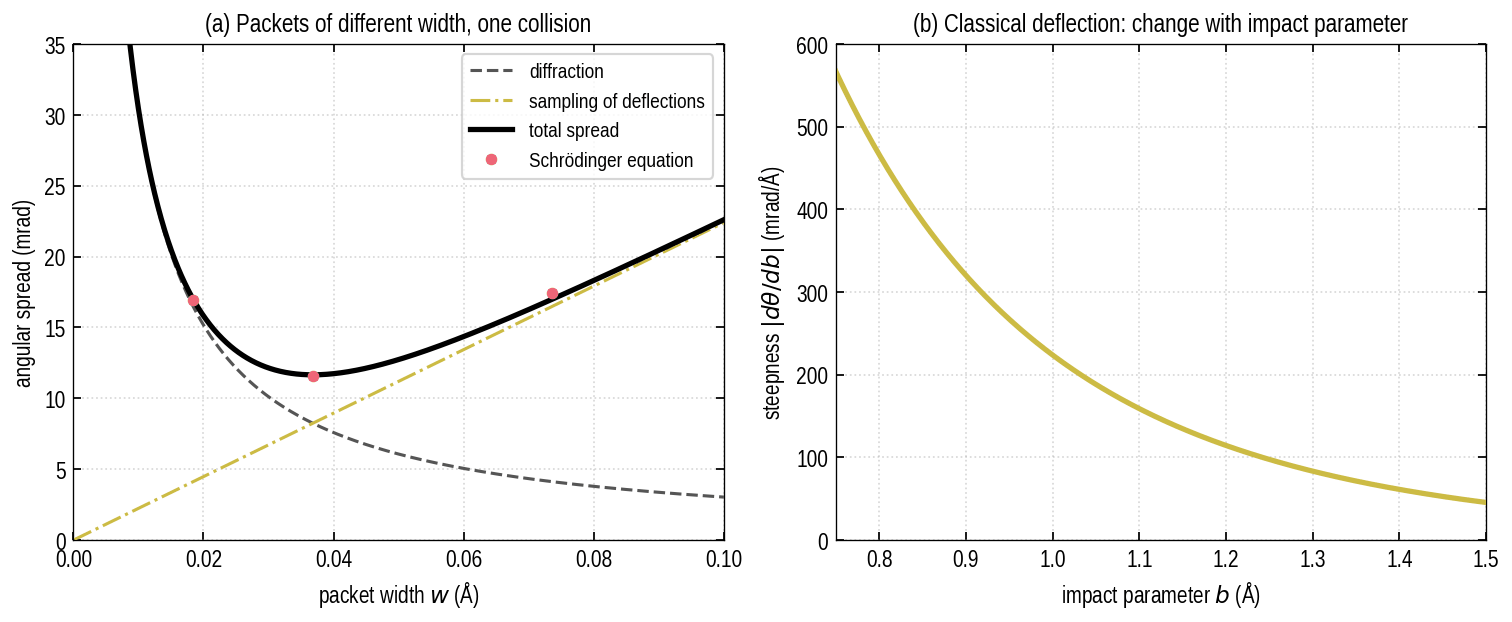

A boron ion flies past a silicon atom and is pushed aside. How far off-centre was it aimed? Panel (a) doesn't say, yet the answer is built into the shape of its black curve. Together with panel (b), the curve gives the aim away.

The ion carries 1000 electronvolts of energy, and the silicon atom is free to recoil. The repulsion between the two comes from a standard model in which electrons partly hide the nuclear charges. Since the ion is also a wave, it arrives as a packet with a certain sideways width $w$. After the collision, its possible directions cover a small range of angles, the spread plotted in panel (a). Angles are measured as seen from the pair's centre of mass, in thousandths of a radian (mrad).

Two things cause the spread. Squeezing a wave sideways makes it fan out, and half the width means twice the fanning. A wide packet has a different problem: its inner edge passes closer to the atom and is turned more than its outer edge. That contribution grows in proportion to $w$. How fast it grows depends on how sharply the deflection changes from one path to the next. This steepness is the clue to the aim.

**Finding the bottom**

Cover the two thin lines in your mind and keep only the black curve. Its lowest point is what we need, but the curve is so flat there that the width is hard to read. The steeper sides can help.

Follow the horizontal grid line at 15 mrad. The black curve crosses it twice, near 0.021 and 0.064 Å. The bottom does not lie halfway between these widths. One contribution falls as $1/w$ and the other rises as $w$, so multiplying the best width by some factor has the same effect on the total as dividing by it. The right average is therefore the square root of the product:

$$w_{\text{best}}=\sqrt{0.021\times0.064}\ \text{Å}\approx0.037\ \text{Å}.$$

The height of the curve there is about 11.7 mrad. How much of it comes from the uneven push? The two contributions add as squares, like the sides of a right triangle. Their product is the same at every width, because $w$ cancels. Under that condition the sum of squares is smallest when the two are equal. Each must then be $11.7/\sqrt2\approx8.3$ mrad, which is where the thin lines cross when you uncover them.

So a sideways step of 0.037 Å changes the deflection by 8.3 mrad. The steepness is

$$\frac{8.3\ \text{mrad}}{0.037\ \text{Å}}\approx220\ \text{mrad/Å}.$$

**Reading the aim**

Now take this number to panel (b). It shows the steepness for an ordinary, sharply defined path, plotted against the impact parameter $b$: the distance by which the ion would miss the atom's centre if nothing pushed it aside. Start a little above the 200 mark, move across to the curve, and drop to the horizontal axis. There is the hidden aim. As a check, it should be between 25 and 30 times the best packet width.

The answer is sharper than the rough readings suggest. Between 0.8 and 1.2 Å the steepness falls to about a quarter, so it halves roughly every 0.2 Å. A ten per cent mistake in the steepness would shift the aim by only about 0.03 Å.

The same lowest point offers a test of the method. The fanning contribution is also 8.3 mrad, and for a packet with no inward or outward tilt built into it, this equals $ƛ/(2w)$. Here $ƛ$ is the wavelength of the relative motion divided by $2\pi$. That gives

$$ƛ=2\times0.037\ \text{Å}\times0.0083\approx0.00061\ \text{Å},$$

the value that also follows from the ion's energy and the two masses. The bottom of the curve thus holds two separate facts: its height divided by its width leads to the aim, and its height multiplied by its width leads to the wavelength.

**What the wave itself says**

The black curve comes from a simple rule. The salmon dots come from following the wave through the collision, in one sideways direction and at constant forward speed. The outer two lie at half and twice the width of the middle one, and they are almost equally high. By the square-root rule, that alone puts the bottom close to the middle dot. Three wave calculations would have been enough to find the aim.

They must include a wide packet, though. On the far left, the black curve clings to the dashed line, which knows the wavelength but nothing about where the ion was sent. Aim farther out, and that side stays put while the right side sinks.

You can predict where the bottom goes. Find the place in panel (b) where the steepness is a quarter of the value we found. For an ion aimed there, the best packet would be twice as wide, about 0.074 Å, and its spread half as large, just under 6 mrad. As the aim changes, the bottom slides along a fixed track: the dashed curve, raised everywhere by a factor of $\sqrt2$.